# Kink speed from the corner of a velocity curve

A dislocation threading a strained film glides by nucleating kink pairs, whose kinks run apart along the line. The figure shows glide velocity against segment length for a kink model of a silicon-like film at 823 K, with rough, uncalibrated parameters. The excess stress is fixed at 100 MPa, and the segment ends absorb kinks but emit none. The speed $w$ of a single kink isn't plotted, but the bend in each curve contains it.

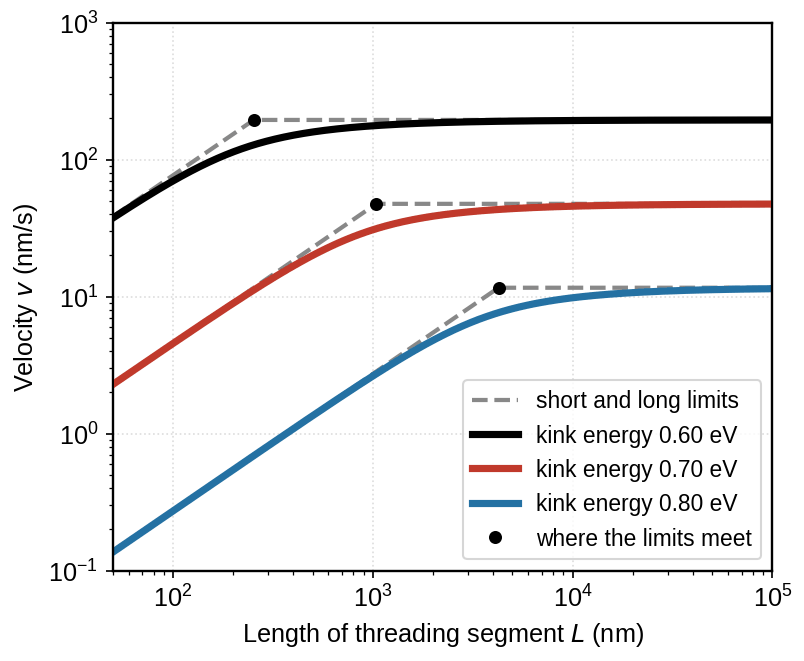

**Two limits.** Let $J$ be the pair nucleation rate per unit length and $a = 0.333$ nm the distance between lattice valleys. In a short segment nearly every kink reaches an end, so each nucleation advances the whole line by $a$ and $v = aJL$. In a long one, kinks mostly annihilate with those from neighbouring pairs, and the velocity levels off at $v_\infty = a\sqrt{2Jw}$. The dashed limits meet at a length $L^*$, where $aJL^* = v_\infty$. Eliminating $J$ gives

$$w = \frac{v_\infty L^*}{2a}.$$

**Reading.** The dot above the red curve lies at $L^* \approx 1.0\times10^3$ nm and $v_\infty \approx 48$ nm/s. Allow 5% on each for reading the logarithmic axes:

$$w \approx \frac{48 \times 1.0\times10^3}{2 \times 0.333}\ \text{nm/s} \approx 7.2\times10^4\ \text{nm/s}.$$

Independent reading errors combine to 7%, so $w = (7.2 \pm 0.5)\times10^4$ nm/s, or about 72 µm/s. Each kink runs some 1500 times faster than the long segment it helps to move.

**What the kink energy changes.** Now multiply the two coordinates of the dot above the black curve, then do the same for the dot above the blue curve. Comparing these products with the one for the red curve shows whether $w$ depends on the kink energy. The same test can be made with a ruler: measured in decades, what does the corner lose in height for each decade it gains in length?

The direction of that shift identifies the process that has changed. At fixed $w$, a change in $J$ moves the corner along a line of slope $-1$, because $v_\infty \propto \sqrt{J}$ while $L^* \propto 1/\sqrt{J}$. At fixed $J$, a change in $w$ would multiply both coordinates by the same factor and slide the corner along its own short-segment limit, with slope $+1$. The plateau height alone can't separate the two, since it contains only the product $Jw$.

**Without the dashed lines.** The corner can also be found from a solid curve: $L^*$ is the length at which the velocity reaches 66% of its plateau. For a series of real films, the stress must first be accounted for, because it changes with thickness and can shift the bend by itself.